Intermediate coupling in an sl configuration: a wrong attempt and its repair

The attempt in Section 2 is wrong. It underestimates the singlet admixture in a triplet level and overestimates the lifetime of that level.

1. The problem

Two electrons lie outside closed shells, one in an s orbital and one in an orbital with angular momentum l ≥ 1. Their spins are s₁ and s₂. We keep this single configuration, with the same radial functions for all its levels. The levels are split by the Coulomb repulsion and by the spin-orbit term ζ l·s₂, with ζ > 0. Angular momenta are in units of ħ, and energies are wavenumbers.

At ζ = 0 the singlet ¹L (total spin S = 0) lies above the triplet ³L (S = 1) by the gap Δ. Energies E are measured from the midpoint of this gap. The spin-orbit term conserves the total angular momentum J, so it mixes the singlet, which has J = l, with the triplet state of the same J:

|upper⟩ = cos θ |¹L⟩ + sin θ |³L⟩
|lower⟩ = −sin θ |¹L⟩ + cos θ |³L⟩

The singlet weight of the lower level is sin²θ.

The setting is a model emitter with a 5s5p configuration (l = 1), of the kind of Sr or of In⁺ in an implanter plasma. Its lower J = 1 level, labelled ³P₁, emits the intercombination line to the ground state 5s² ¹S₀. Its upper J = 1 level is labelled ¹P₁. Four parameters are assumed, so all numerical results belong to the model:

• singlet-triplet gap Δ = 7000 cm⁻¹
• spin-orbit parameter ζ = 400 cm⁻¹
• height of the midpoint above the ground state ν₀ = 18000 cm⁻¹
• lifetime of the upper level τ₊ = 5 ns

We take the ground state as a pure singlet and let each J = 1 level decay by electric dipole emission to it and by no other path. The dipole operator does not act on spin, so the upper and lower levels emit with amplitudes proportional to cos θ and −sin θ. A spontaneous emission rate is proportional to the squared amplitude times the cube of the line's wavenumber. With level energies E₊ and E₋, the lines lie at ν± = ν₀ + E±, and the lower level has the lifetime

τ₋ = τ₊ (ν₊/ν₋)³ / tan²θ.   (1)

The aim is to find sin²θ and τ₋.

2. The attempt (wrong)

Primes mark the results of this attempt.

Step A. In the basis (¹L, ³L), write the energy matrix row by row, with G the exchange integral:

H = [[G, ζ√(l(l+1))/2], [ζ√(l(l+1))/2, −G − ζ/2]].   (2)

Step B. Exchange separates the singlet from the triplet, so set G′ = Δ = 7000.0 cm⁻¹.

Step C. Diagonalise for l = 1:

tan 2θ′ = √2 ζ/(2G′ + ζ/2) = 0.0398.

This gives θ′ = 1.14° and a singlet weight sin²θ′ = 3.96 × 10⁻⁴.

Step D. The eigenvalues put the two lines at ν₊′ = 25005.6 cm⁻¹ and ν₋′ = 10794.4 cm⁻¹. Equation (1) then gives the wrong answer τ₋′ = 157 µs.

3. The symptom

The two lines of Step D are 14211.3 cm⁻¹ apart, although the gap put into the calculation was 7000 cm⁻¹.

Spin-orbit coupling cannot supply the difference. Let j be the angular momentum formed from l and s₂. Then

l·s₂ = [j(j+1) − l(l+1) − 3/4]/2,

so the spin-orbit term has the eigenvalues

ζl/2 for j = l + ½,   −ζ(l+1)/2 for j = l − ½.   (3)

By Weyl's inequality for Hermitian matrices, adding this term shifts each ordered eigenvalue by an amount between these two values. The separation of the two levels can therefore differ from Δ by at most ζ(2l+1)/2. In the model it must lie between 6400.0 and 7600.0 cm⁻¹, and the attempt violates the upper bound.

A quicker form of the check is to set ζ = 0. The matrix of the attempt then has the eigenvalues +Δ and −Δ, which are 2Δ apart, in contradiction with the definition of Δ. A check of the trace would miss the fault, because the trace of (2) is −ζ/2 for any G.

4. The faulty line

The fault is in Step B. Call the two orbitals u and v. The Pauli principle pairs the spin singlet with the symmetric spatial function and the spin triplet with the antisymmetric one:

ψ± = [u(1)v(2) ± v(1)u(2)]/√2.

For the Coulomb repulsion V, define the direct integral F = ⟨uv|V|uv⟩ and the exchange integral G = ⟨uv|V|vu⟩. The expectation value of V contains two direct terms and two exchange terms, each with weight ½, so

⟨ψ±|V|ψ±⟩ = F ± G.

F fixes the midpoint and is absorbed in ν₀. Exchange raises the singlet by G and also lowers the triplet by G. Hence

Δ = 2G, that is, G = Δ/2.   (4)

Step B assigned the whole gap to each of the two shifts.

5. The mended derivation

Exchange is diagonal when the two spins are coupled first (LS coupling). The spin-orbit term is diagonal when s₂ and l are coupled first (jj coupling). A 6j symbol connects these two ways of coupling three angular momenta. With Condon-Shortley phases and the coupling order as written,

⟨(s₁ s₂)S, l; J | s₁, (s₂ l)j; J⟩ = (−1)^(1+l+J) √[(2S+1)(2j+1)] {½ ½ S; l J j},

where the semicolon inside the braces separates the two rows of the symbol. For J = l the phase is −1, and the four symbols are

S = 0, j = l + ½:   −1/√[2(2l+1)]
S = 0, j = l − ½:   +1/√[2(2l+1)]
S = 1, j = l + ½:   −√[l/(6(l+1)(2l+1))]
S = 1, j = l − ½:   −√[(l+1)/(6l(2l+1))]

With a = √[(l+1)/(2l+1)] and b = √[l/(2l+1)], the LS-jj transformation becomes

|j = l + ½⟩ = a |¹L⟩ + b |³L⟩
|j = l − ½⟩ = −b |¹L⟩ + a |³L⟩.   (5)

The state j = l + ½ thus has singlet weight (l+1)/(2l+1) and triplet weight l/(2l+1).

Transforming the eigenvalues (3) with (5) gives the spin-orbit matrix elements in the LS basis:

singlet diagonal:   ζ[a²l − b²(l+1)]/2 = 0
triplet diagonal:   ζ[b²l − a²(l+1)]/2 = −ζ/2
off-diagonal:   ζab(2l+1)/2 = ζ√(l(l+1))/2

Adding +G and −G on the diagonal reproduces (2), so Step A was sound.

The matrix element of H between |upper⟩ and |lower⟩ is

½ ζ√(l(l+1)) cos 2θ − ½ (2G + ζ/2) sin 2θ.

It vanishes for eigenstates. Using (4), and choosing 0 < θ < π/4, we obtain

tan 2θ = ζ√(l(l+1))/(2G + ζ/2) = ζ√(l(l+1))/(Δ + ζ/2).   (6)

The eigenvalues are

E± = −ζ/4 ± W/2,   W = √[(Δ + ζ/2)² + ζ²l(l+1)].   (7)

At ζ = 0 the separation W equals Δ, as required. At G = 0, equation (6) gives cos²θ = (l+1)/(2l+1), which is the singlet weight of the j = l + ½ state in (5).

For the model, G = 3500.0 cm⁻¹ and tan 2θ = 0.0786. The separation W = 7222.2 cm⁻¹ lies within the bounds of Section 3.

6. The size of the error

Quantity: wrong value → mended value

Mixing angle θ: 1.14° → 2.25°
Singlet weight sin²θ: 3.96 × 10⁻⁴ → 0.00154
Upper line ν₊: 25005.6 → 21511.1 cm⁻¹
Intercombination line ν₋: 10794.4 → 14288.9 cm⁻¹
Lifetime τ₋: 157 → 11.1 µs

As ζ/Δ → 0, equation (6) gives to leading order

sin²θ ≈ l(l+1)ζ²/(4Δ²).

The slip replaces Δ by 2Δ, so in this limit it halves the angle and divides the singlet weight by 4. Weak spin-orbit coupling therefore does not remove the relative error. With the model's parameters the weight is too small by a factor of 3.88.

The singlet weight sin²θ is plotted against ζ on logarithmic axes, for l = 1 and Δ = 7000 cm⁻¹, with the model's ζ = 400 cm⁻¹ marked. At small ζ the mended curve follows the leading-order formula, and the attempt runs parallel to it, lower by a factor close to 4. As ζ becomes comparable to Δ, the leading-order formula overestimates the weight and the factor between the two results shrinks, but the attempt stays too low.

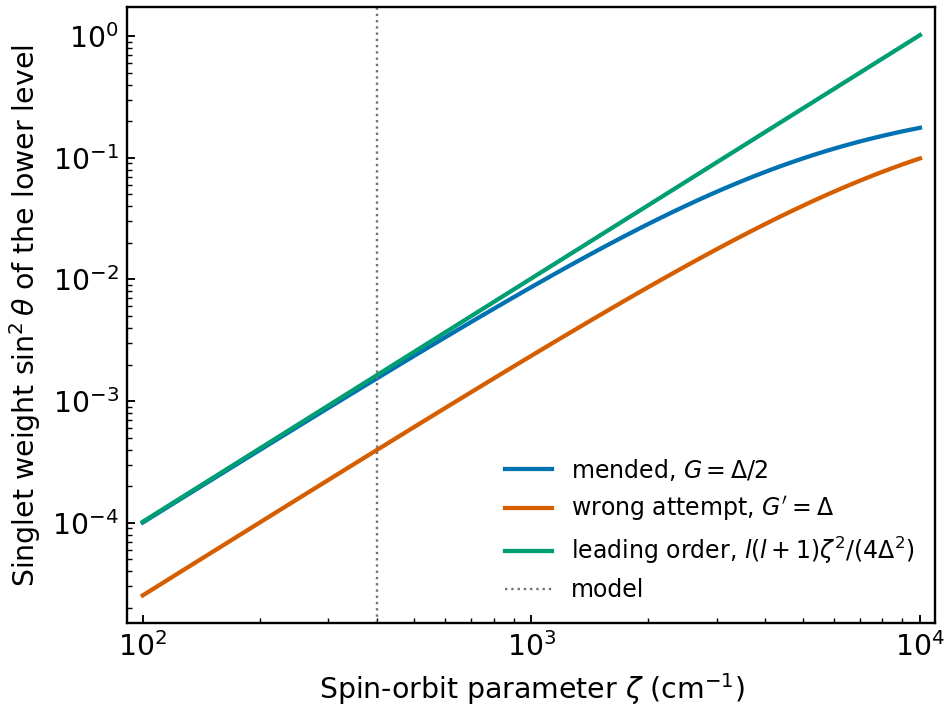

The lifetime (1) is affected twice. The wrong angle lengthens it by a factor of 3.88, which would be the whole error if the correct line positions were inserted. The wrong line positions lengthen it by a further factor of 3.64 through (ν₊/ν₋)³. Together they make the attempt's lifetime 14.1 times the mended value for the model's ³P₁ level, τ₋ = 11.1 µs.